Student: Rescaling H₀ leaves the Hamiltonian H = H₀ + V as it was. How can it change an energy?

Lecturer: It keeps the eigenvalue and changes the truncated series. Take finite Hermitian matrices, and let |0⟩ be the normalised, nondegenerate ground state of H₀, with eigenvalue E₀. Put E₁ = ⟨0|V|0⟩. In Møller–Plesset (MP) theory H₀ is the sum of the Fock operators, and E₀ + E₁ is the Hartree–Fock energy. With Q = 1 − |0⟩⟨0| define, on the space orthogonal to |0⟩,

D = Q(H₀ − E₀)Q,  W = Q(V − E₁)Q,  A = D + W,  |u⟩ = QV|0⟩.

D is positive definite. We assume that A is too, and that |u⟩ ≠ 0. Write the eigenvalue of H₀ + λV that starts from E₀ as E₀ + λE₁ + ε(λ). Eliminating the Q components of its eigenvector gives the Brillouin–Wigner equation

ε(λ) = −λ²⟨u|[D + λW − ε(λ)]⁻¹|u⟩.  (1)

Its negative root at λ = 1 is the correlation energy ε. Expanding the resolvent gives ε(λ) = λ²E₂ + λ³E₃ + …, where, with |φ⟩ = D⁻¹|u⟩,

E₂ = −⟨u|φ⟩ < 0,  E₃ = ⟨φ|W|φ⟩.

Student: Which of these objects does the scaling touch?

Lecturer: Feenberg scaling replaces H₀ by H₀/s and V by H − H₀/s, with s = 1 − m > 0. The vector |u⟩, the matrix A and the sum E₀ + E₁ stay fixed. D becomes D/s, so W becomes W − mD/s and |φ⟩ becomes s|φ⟩. Therefore

E₂(m) = (1 − m)E₂,
E₃(m) = (1 − m)²E₃ + m(1 − m)E₂.  (2)

Student: Then the third-order energy depends on an arbitrary number. What fixes it?

Lecturer: Start with dimensions. Multiplying H₀ and V by a common factor multiplies every Eₙ by that factor. The sum S = E₂(m) + E₃(m), measured in units of E₂, is a function of the pure numbers s and r = E₃/E₂:

S = E₂[2s − (1 − r)s²].

Since E₂ − E₃ = −⟨φ|A|φ⟩ is negative, r < 1. The eigenvalue does not depend on m, so we require S to be stationary. Comparison with (2) shows that dS/ds = 2E₃(m)/s, so stationarity makes the scaled third-order term vanish. The stationary point and the value F of S there are

s = 1/(1 − r),  m = −r/(1 − r),  F = E₂/(1 − r) = E₂²/(E₂ − E₃).  (3)

Student: Had I started from an H₀ that was already scaled, I would have another E₂ and another r. Would I not get another F?

Lecturer: By (2), the new ratio r(m) = E₃(m)/E₂(m) obeys 1 − r(m) = s(1 − r). Numerator and denominator of E₂/(1 − r) both gain the factor s, so F is invariant. Moreover E₀ + λE₁ + λ²E₂/(1 − rλ) is a quadratic divided by a linear polynomial, and it matches the series through λ³. It is the [2/1] Padé approximant, and F is its correlation part at λ = 1.

Student: How much do I lose with a wrong m?

Lecturer: Measure s in units of its stationary value, x = s(1 − r). Then

S = Fx(2 − x) = F[1 − (1 − x)²].

For small x, S ≈ 2xF with relative correction −x/2. For large x, S ≈ −x²F with relative correction −2/x. The two terms balance at x = 2, where S changes sign. The unscaled series has x = 1 − r and gives S = F(1 − r²).

Student: So for small r the gain is of second order. Where does it matter?

Lecturer: Expand (3). For |r| ≪ 1,

m = −r − r² − …,  F = E₂ + E₃ + E₃²/E₂ + ….

The whole addition to E₂ + E₃ is E₃r/(1 − r), and it overtakes E₃ at r = 1/2. For 0 < r < 1, where E₂ and E₃ have the same sign, m is negative and the scaling narrows the zeroth-order gaps. For negative r it widens them, and as r → −∞,

m = 1 + 1/r + …,  F = −(E₂²/E₃)(1 + 1/r + …).

As r → 1, F has a simple pole.

Student: F is the minimum of S. If that were a variational bound, the pole would send the ground state to −∞.

Lecturer: S lacks a normalisation. In the trial vector |0⟩ − s|φ⟩ the matrix element of H − E₀ − E₁ is

−2s⟨u|φ⟩ + s²⟨φ|A|φ⟩ = S,

while the squared norm is 1 + s²⟨φ|φ⟩. The Rayleigh–Ritz principle thus gives ε ≤ F/(1 + N), with N = ⟨φ|φ⟩/(1 − r)². Minimising the same quadratic form over all vectors orthogonal to |0⟩, in place of the multiples of |φ⟩, gives

L = −⟨u|A⁻¹|u⟩ ≤ F.

Equation (1) with ε < 0 also gives L < ε. Both F and ε therefore lie between L and F/(1 + N).

Student: That does not tell me when the pole spoils F.

Lecturer: Keep one excited state. Then D is a number, A is a number Δ, and |u⟩ is a coupling v, chosen positive. Three energies leave two pure numbers,

r = 1 − Δ/D,  g = v/Δ.

Here E₂ = −v²/D and F = −v²/Δ, and the stationary scaling turns the gap D into Δ. Equation (1) becomes ε(Δ − ε) = −v², so

ε = (Δ/2)[1 − √(1 + 4g²)],  F/ε = [1 + √(1 + 4g²)]/2.  (4)

The ratio does not contain r and exceeds 1, so F lies below ε in this model. The two regimes are

g ≪ 1:  ε = −(v²/Δ)(1 − g² + …),  F/ε = 1 + g² − g⁴ + …;
g ≫ 1:  ε = −v + Δ/2 − Δ²/(8v) + …,  F/ε = g + 1/2 + 1/(8g) + ….

The leading forms −v²/Δ and −v cross at g = 1, which means 1 − r = v/D. If r approaches 1 at fixed v and D, then g grows without limit and F diverges, while ε tends to −v.

Student: You removed one term of the series. The later terms could have become worse.

Lecturer: They can, and the model decides when. With the scaled gap D/s = Δ/x, equation (1) has the solution

ε(λ) = (Δ/2x)[1 − (1 − x)λ − √(1 − 2(1 − x)λ + q²λ²)],
q² = (1 − x)² + 4g²x².  (5)

The branch points lie at 1/λ = 1 − x ± 2igx, so the radius of convergence is 1/q. At λ = 1 the series converges for q < 1 and diverges for q > 1, and the boundary is x = 2/(1 + 4g²). The limits are

x → 0:  q = 1 − x + 2g²x² + …;
x → ∞:  q = x√(1 + 4g²) − 1/√(1 + 4g²) + ….

A small enough x thus gives convergence at any g, but qⁿ then takes about 1/x orders to fall by a factor e. The smallest q is 2g/√(1 + 4g²), reached at x = 1/(1 + 4g²).

Student: That is not your stationary point.

Lecturer: The two differ by 4g² to leading order in small g. The Feenberg choice x = 1 has q = 2g, and its series diverges for g > 1/2. The unscaled choice x = 1 − r has q² = r² + 4g²(1 − r)². For 0 < r < 1, Feenberg scaling lowers q when

g < ½√[r/(2 − r)],  (6)

and the unscaled series converges when

g < ½√[(1 + r)/(1 − r)].  (7)

Between g = 1/2 and the limit (7), the scaling turns a convergent series into a divergent one.

Student: Complex branch points should make the terms oscillate. How can this model describe slow monotonic convergence?

Lecturer: The oscillation can take many orders. Define θ between 0 and π by q cos θ = 1 − x and q sin θ = 2gx. The square root in (5) is its radicand times the generating function of the Legendre polynomials Pₙ(cos θ) in the variable qλ. Their three-term recurrence then gives, for n ≥ 2,

Eₙ(m) = −(Δ/2x) qⁿ [Pₙ₋₂(cos θ) − Pₙ(cos θ)]/(2n − 1).  (8)

For small θ at fixed nθ, Hilb's formula Pₙ(cos θ) ≈ J₀((n + ½)θ) turns the bracket into 2θJ₁((n − ½)θ), where J₀ and J₁ are Bessel functions. The terms stay negative until the argument reaches the first positive zero of J₁, j = 3.83, that is, up to

n ≈ ½ + j/θ.  (9)

Without scaling, q² = r² + 4v²/D² and tan θ = 2v/(rD). For v/D ≪ r this gives q = r + 2v²/(rD²) + …, and a run of about jrD/(2v) negative terms. As r → 1 at fixed g, ln q ≈ −(1 − r) and θ ≈ 2g(1 − r), so over this run qⁿ falls to exp[−j/(2g)]. For r near 1 and g ≪ 1 the convergence is therefore slow, and it stays monotonic until qⁿ is exponentially small.

Student: Give me numbers for an MP series.

Lecturer: Model the valence pair of beryllium, with |0⟩ standing for 2s² and the excited state for the ¹S configuration 2p². Take the assumed parameters D = 15 eV, Δ = 6 eV and v = 1.2 eV, so that the results are the model's and not the atom's. Then r = 0.60 and g = 0.20, with

E₂ = −96 meV,  E₃ = −57.6 meV,
F = −240 meV,  ε = −231 meV.

The stationary point is m = −1.5. Summing (8) through order n gives these percentages of ε:

n = 2:  unscaled 41.5,  scaled 103.852
n = 3:  unscaled 66.5,  scaled 103.852
n = 4:  unscaled 81.2,  scaled 99.698
n = 6:  unscaled 94.5,  scaled 100.030
n = 8:  unscaled 98.6,  scaled 99.997

The unscaled series has θ = 0.261 rad, and (9) puts the sign change at n ≈ 15.2. The terms (8) are indeed negative through order 15 and positive in the next order. Scaling lowers q from 0.621 to 0.400, against a smallest possible value of 0.371. At this r the gain in q ends at g = 0.327 by (6), and the unscaled series converges up to g = 1 by (7).

Student: With one gap, one parameter can repair it. What if two gaps need different scalings?

Lecturer: Take two excited states i = 1, 2, with no matrix element between them. Each has its own Dᵢ, Δᵢ and vᵢ, with rᵢ = 1 − Δᵢ/Dᵢ and gᵢ = vᵢ/Δᵢ. Let wᵢ = vᵢ²/(Dᵢ|E₂|) be its share of E₂, so that w₁ + w₂ = 1. Then

r = w₁r₁ + w₂r₂,  L = E₂[w₁/(1 − r₁) + w₂/(1 − r₂)].

Division by F = E₂/(1 − r) gives

L/F = 1 + κ,  κ = w₁w₂(r₁ − r₂)²/[(1 − r₁)(1 − r₂)].

The mismatch κ vanishes linearly with either weight and quadratically with r₁ − r₂. At fixed r₁ and r₂ it is largest for equal weights.

Now expand (1) in the couplings at fixed gaps. With G = g₁² + g₂² it reads ε = L − Gε + O(v⁶), so

F/ε = (1 + G)/(1 + κ) + O(v⁴).  (10)

Student: Then weak coupling no longer brings F/ε to 1.

Lecturer: The limit is 1/(1 + κ). Multiply both couplings by a factor t, which leaves r and κ fixed and replaces G by t²G. For small t, a nonzero mismatch puts F above ε. For large t, treat A as a perturbation of the coupling. With |u⟩ taken at t = 1, first order gives

ε = −t√⟨u|u⟩ + ⟨u|A|u⟩/(2⟨u|u⟩) + O(1/t).

Since F is proportional to t², it ends below ε. With F and G taken at t = 1, equation (10) places the crossover at t ≈ √(κ/G), provided that |ε| there, about κ|F|/G, is small compared with both Δᵢ.

Student: On which side is the beryllium model?

Lecturer: Keep the 2p² state as state 1, and let state 2 stand for the higher double excitations, with the assumed values D₂ = 100 eV, Δ₂ = 90 eV and v₂ = 3 eV. Then r₂ = 0.10, w₁ = 0.516 and r = 0.358, and the stationary point is m = −0.558. The energies are

E₂ + E₃ = −253 meV,  F = −290 meV,  ε = −327 meV,

the last from diagonalising the 3 × 3 matrix. The bounds are L = −340 meV and F/(1 + N) = −285 meV.

The mismatch κ = 0.173 exceeds G = 0.0411, so the model is on the side where F lies above ε. Equation (10) gives F/ε = 0.887, and the diagonalisation gives 0.885. The estimate √(κ/G) for the crossover is 2.05. Solving (1) under the condition ε = F gives t = 2.29, where the error from using one scale for two gaps cancels the error from dropping ε in the resolvent.

The ratio F/ε is plotted against the factor t that multiplies both couplings, with the gaps fixed and t = 1 for the beryllium model. With state 1 alone it starts at 1 and only rises, whereas with both states it starts at 1/(1 + κ) = 0.852 and passes through 1 at t = 2.29. Equation (10), with G replaced by t²G, follows the exact curve at weak coupling but then rises too fast, and so reaches 1 early, at t = 2.05.

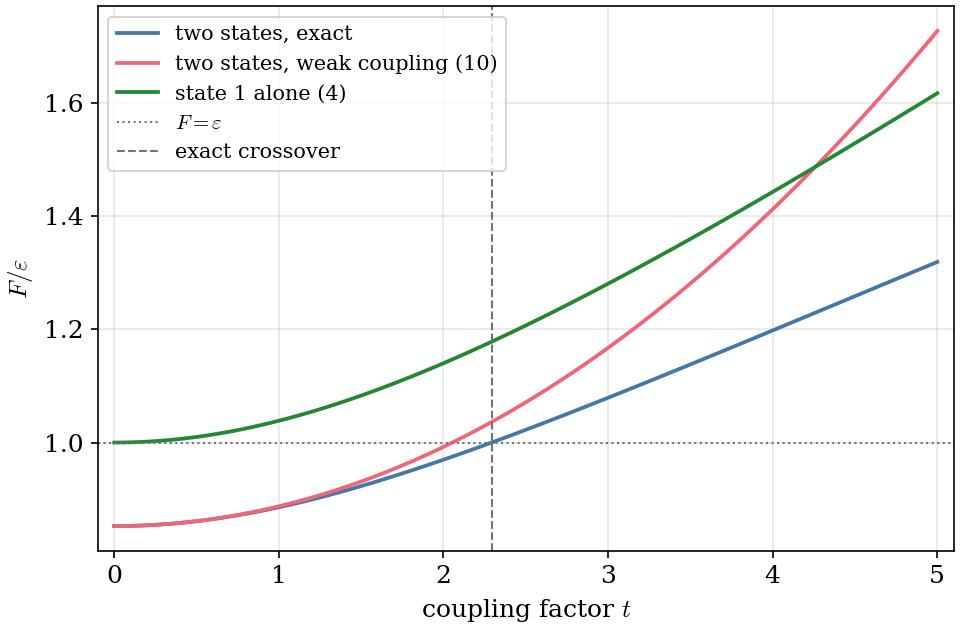

